\section*{Which polarisation is cut off in a narrow slot through a thick mask?}

\textbf{Question.} I have a contact mask with a long, straight slot through thick chrome. The slot is 200~nm wide, and I expose at a vacuum wavelength of 436~nm. To keep the problem tractable I treat the chrome as a perfect conductor and the slot as empty, with index $n=1$. For the depth I use an assumed value of 500~nm. One linear polarisation should have a cutoff in a slot this narrow. Is it the one with the electric field along the slot, or the one with the magnetic field along it? And how large is the error if I get the two the wrong way round?

\section*{Answer}

Light with $\mathbf E$ along the slot is cut off at your width. Light with $\mathbf H$ along the slot has no cutoff. Below is a derivation that swaps the two, followed by its repair.

\subsection*{Set-up}

Let $x$ run across the slot, with walls at $x=0$ and $x=w$. Let $y$ run along the slot and $z$ into its depth, from $z=0$ to $z=d$. Fields vary in time as $e^{-i\omega t}$ and do not depend on $y$. The filling is lossless and non-magnetic, with real index $n$. I write $k_0=2\pi/\lambda$, with $\lambda$ the vacuum wavelength, and $Z_0=\sqrt{\mu_0/\varepsilon_0}$.

Maxwell's curl equations then split into two independent sets. With $\mathbf E$ along the slot,
\begin{equation}
H_x=\frac{i}{k_0Z_0}\,\partial_z E_y,\qquad
H_z=-\frac{i}{k_0Z_0}\,\partial_x E_y .
\label{eq:Eset}
\end{equation}
With $\mathbf H$ along the slot,
\begin{equation}
E_x=-\frac{iZ_0}{n^2k_0}\,\partial_z H_y,\qquad
E_z=\frac{iZ_0}{n^2k_0}\,\partial_x H_y .
\label{eq:Hset}
\end{equation}
Putting each set into the remaining curl equation gives the same wave equation for $u=E_y$ and for $u=H_y$:
\begin{equation}
\left(\partial_x^2+\partial_z^2+n^2k_0^2\right)u=0 .
\label{eq:helm}
\end{equation}
The two polarisations therefore differ through their wall conditions.

To compare them I use a one-pass factor $t$. It is the field at $z=d$ divided by the field at $z=0$, for a single mode that travels or fades towards $+z$. Coupling at the entrance and reflection at the exit are not part of $t$, so $|t|^2$ is a ratio of squared fields and not the transmittance of the mask.

\subsection*{Wrong attempt (its conclusion is false)}

``The metal expels the magnetic field, so the component $H_y$ must vanish at the walls. The electric component $E_y$ then takes the other condition, zero slope:
\begin{equation}
H_y=0,\qquad \partial_xE_y=0\qquad\text{at }x=0,\,w .
\qquad\text{(wrong)}
\label{eq:wrongbc}
\end{equation}
The lowest solution for $H_y$ that fits between the walls is half a sine wave. Equation \eqref{eq:helm} then gives
\begin{equation}
H_y=H_0\sin\!\left(\frac{\pi x}{w}\right)e^{-\kappa z},\qquad
\kappa=\sqrt{\left(\frac{\pi}{w}\right)^2-(nk_0)^2},
\qquad\text{(wrong mode)}
\label{eq:wrongH}
\end{equation}
which fades when $w<\lambda/(2n)$. For $E_y$ a constant profile is allowed, so
\begin{equation}
E_y=E_0\,e^{ink_0z}
\qquad\text{(wrong mode)}
\label{eq:wrongE}
\end{equation}
propagates at any width. The limit $\lambda/(2n)$ is 218~nm and the slot is narrower than that. Light with $\mathbf H$ along the slot is therefore cut off, and its amplitude falls to 4.39\,\% over the depth. Light with $\mathbf E$ along the slot keeps its full amplitude.''

\subsection*{The symptom}

Look at the electric field that the attempt places on the metal.

Take the supposed propagating mode \eqref{eq:wrongE} and draw a thin rectangular loop across the wall $x=0$. One long side, of length $\ell$, runs along $y$ just inside the slot. The other runs along $y$ inside the metal, where $\mathbf E=0$. Let the short sides shrink to zero. With bounded fields, the short sides contribute nothing in this limit, and the magnetic flux through the loop vanishes as well. Faraday's law leaves
\begin{equation}
E_y(0,z)\,\ell=0 .
\label{eq:loop}
\end{equation}
The attempt has $|E_y(0,z)|=|E_0|$ instead. Its propagating mode violates Faraday's law unless $E_0=0$, in which case there is no mode.

The supposed cut-off mode fails the same test. A loop with its long sides along $z$, short enough for the field to be constant along them, shows that $E_z$ must also vanish at the wall. Inserting \eqref{eq:wrongH} into \eqref{eq:Hset} gives
\begin{equation}
E_z(0,z)=\frac{i\pi}{n^2k_0w}\,Z_0H_0\,e^{-\kappa z}.
\label{eq:wallfield}
\end{equation}
In your slot, at the entrance, the magnitude of this field is 1.09~$Z_0|H_0|$, where it should be zero.

\subsection*{The faulty line}

The fault is \eqref{eq:wrongbc}. Both of its conditions are attached to the wrong field. What a perfect conductor forces to zero at its surface is the tangential \emph{electric} field.

The tangential magnetic field may be finite just outside the metal and zero inside, because a surface current carries the jump. With $\hat{\mathbf n}$ the unit normal pointing from the metal into the slot, the surface current density is
\begin{equation}
\mathbf K=\hat{\mathbf n}\times\mathbf H .
\label{eq:surface}
\end{equation}
For $\mathbf H=H_y\hat{\mathbf y}$ this is $+H_y\hat{\mathbf z}$ at $x=0$ and $-H_y\hat{\mathbf z}$ at $x=w$. If $H_y$ is the same at both walls, the currents are equal and opposite. Nothing requires $H_y$ to vanish there.

\subsection*{The mended derivation}

For $\mathbf E$ along the slot, the tangential field $E_y$ itself must vanish. For $\mathbf H$ along the slot, the tangential electric component is $E_z$, which by \eqref{eq:Hset} is proportional to $\partial_xH_y$. The correct replacement for \eqref{eq:wrongbc} is
\begin{equation}
E_y=0,\qquad \partial_xH_y=0\qquad\text{at }x=0,\,w .
\label{eq:rightbc}
\end{equation}

Now separate variables in \eqref{eq:helm}, with $u=X(x)\,e^{i\beta z}$ and $X''=-q^2X$. This gives
\begin{equation}
\beta^2=n^2k_0^2-q^2 .
\label{eq:beta}
\end{equation}
Multiply $X''=-q^2X$ by $X$, taken real, and integrate by parts across the slot. The boundary term $XX'$ vanishes under either condition in \eqref{eq:rightbc}, so
\begin{equation}
q^2=\frac{\int_0^w (X')^2\,dx}{\int_0^w X^2\,dx}\ \ge 0 .
\label{eq:rayleigh}
\end{equation}
The value $q=0$ requires a constant profile. That is the point on which the two polarisations part.

\paragraph{$\mathbf E$ along the slot.} A constant that vanishes at the walls is zero everywhere, so $q=0$ is excluded. The profiles are
\begin{equation}
X_m=\sin\!\left(\frac{m\pi x}{w}\right),\qquad
q_m=\frac{m\pi}{w},\qquad m=1,2,3,\dots
\label{eq:sines}
\end{equation}
Mode $m$ propagates when $nk_0>m\pi/w$, that is, when $w>m\lambda/(2n)$. The least demanding case is $m=1$. Hence no mode propagates if
\begin{equation}
w<\frac{\lambda}{2n}.
\label{eq:cutoff}
\end{equation}
Below this width the lowest mode has $\beta=i\kappa$, and its one-pass factor is
\begin{equation}
t_E=e^{-\kappa d}
=\exp\!\left[-d\sqrt{\left(\frac{\pi}{w}\right)^2-(nk_0)^2}\,\right].
\label{eq:tE}
\end{equation}
Modes with larger $m$ have larger $q_m$ and fade faster.

\paragraph{$\mathbf H$ along the slot.} A constant has zero slope, so $q=0$ is allowed. The profiles are
\begin{equation}
X_m=\cos\!\left(\frac{m\pi x}{w}\right),\qquad
q_m=\frac{m\pi}{w},\qquad m=0,1,2,\dots
\label{eq:cosines}
\end{equation}
The mode $m=0$ has $\beta=nk_0$, which is real for every $w>0$. Its fields follow from \eqref{eq:Hset}:
\begin{equation}
H_y=H_0e^{ink_0z},\qquad
E_x=\frac{Z_0}{n}\,H_0e^{ink_0z},\qquad
E_z=0 .
\label{eq:tem}
\end{equation}
The electric field points straight across the gap, normal to both walls, so there is no tangential part for the metal to suppress. The one-pass factor is
\begin{equation}
t_H=e^{ink_0d},\qquad |t_H|=1 .
\label{eq:tH}
\end{equation}
The modes with $m\ge1$ share the cutoffs of the other polarisation. In a slot that satisfies \eqref{eq:cutoff}, the $m=0$ mode is thus the one that propagates.

The earlier symptom is gone: $E_y$ vanishes at the walls in \eqref{eq:sines}, and $E_z$ vanishes there in \eqref{eq:cosines}.

\subsection*{Size of the error in your slot}

The cutoff width is 218~nm, so your 200~nm slot lies below it. The decay constant is $\kappa=6.25$~$\mu\mathrm{m}^{-1}$, which corresponds to a decay length $1/\kappa$ of 160~nm. Over the assumed depth of 500~nm the magnitudes of the one-pass factors are:

\begin{center}
\begin{tabular}{lcc}
\hline
Polarisation & Wrong attempt & Mended result \\
\hline
$\mathbf E$ along the slot & 100\,\% & 4.39\,\% \\
$\mathbf H$ along the slot & 4.39\,\% & 100\,\% \\
\hline
\end{tabular}
\end{center}

The attempt overstates the amplitude for $\mathbf E$ along the slot by a factor $e^{\kappa d}=22.8$, and understates the amplitude for $\mathbf H$ along the slot by the same factor. In squared field, each error is a factor of 518.

The errors compound when you compare the polarisations. The ratio $|t_H/t_E|^2$ is $e^{2\kappa d}$, but the attempt gives $e^{-2\kappa d}$. It is therefore wrong by $e^{4\kappa d}$, or 54.3~dB, and it names the wrong polarisation as the stronger one.

The phase is wrong too. The mode with $\mathbf H$ along the slot advances by $nk_0d=7.21$~rad, or 1.15 cycles, between the two faces. The attempt gives it no phase advance and assigns that advance to the other polarisation.

These figures belong to the perfectly conducting model with the assumed depth. Within it, each additional depth $1/\kappa$ multiplies the amplitude error by $e$.

The slot width $w$ is varied in the plot of $|t|$ for the lowest mode of each polarisation, with $\lambda=436$~nm, $n=1$ and $d=500$~nm held fixed. With $\mathbf E$ along the slot, the amplitude falls steeply as the slot narrows below the cutoff width of 218~nm, while with $\mathbf H$ along the slot it keeps its full value at every width shown. Above the cutoff the two curves coincide.

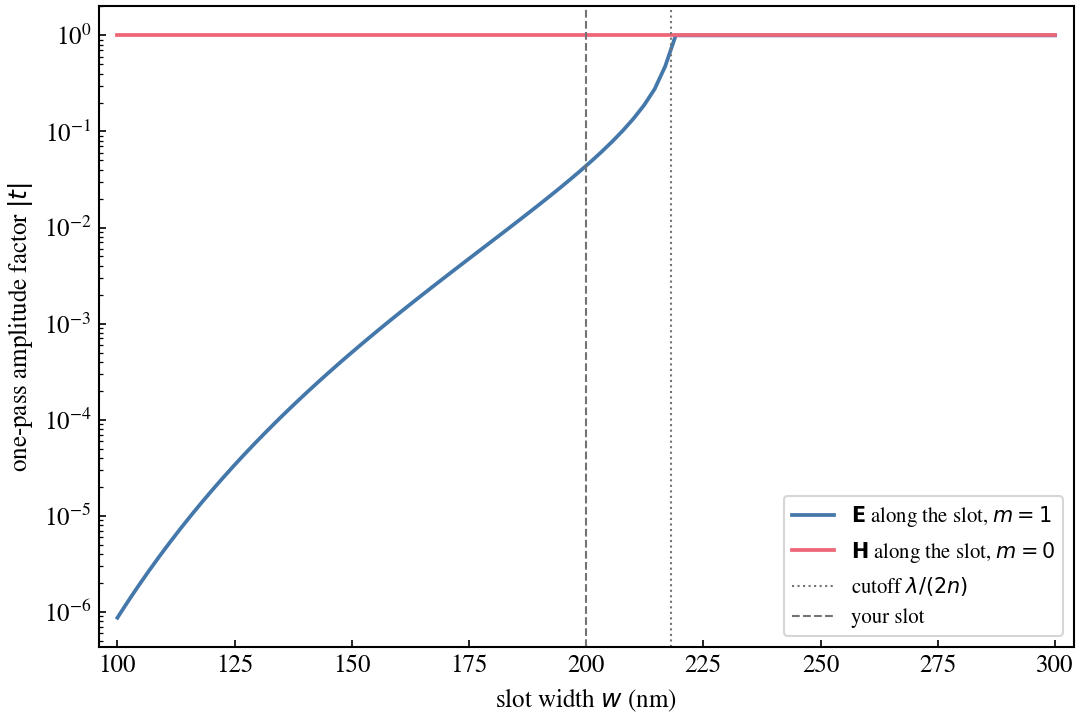

For your exposure, then, choose $\mathbf H$ along the slot, which means $\mathbf E$ \emph{across} it, if you want a propagating mode. If you fill the slot, check \eqref{eq:cutoff} again: at your width and wavelength, the lowest mode with $\mathbf E$ along the slot also propagates once $n$ exceeds $\lambda/(2w)=1.09$.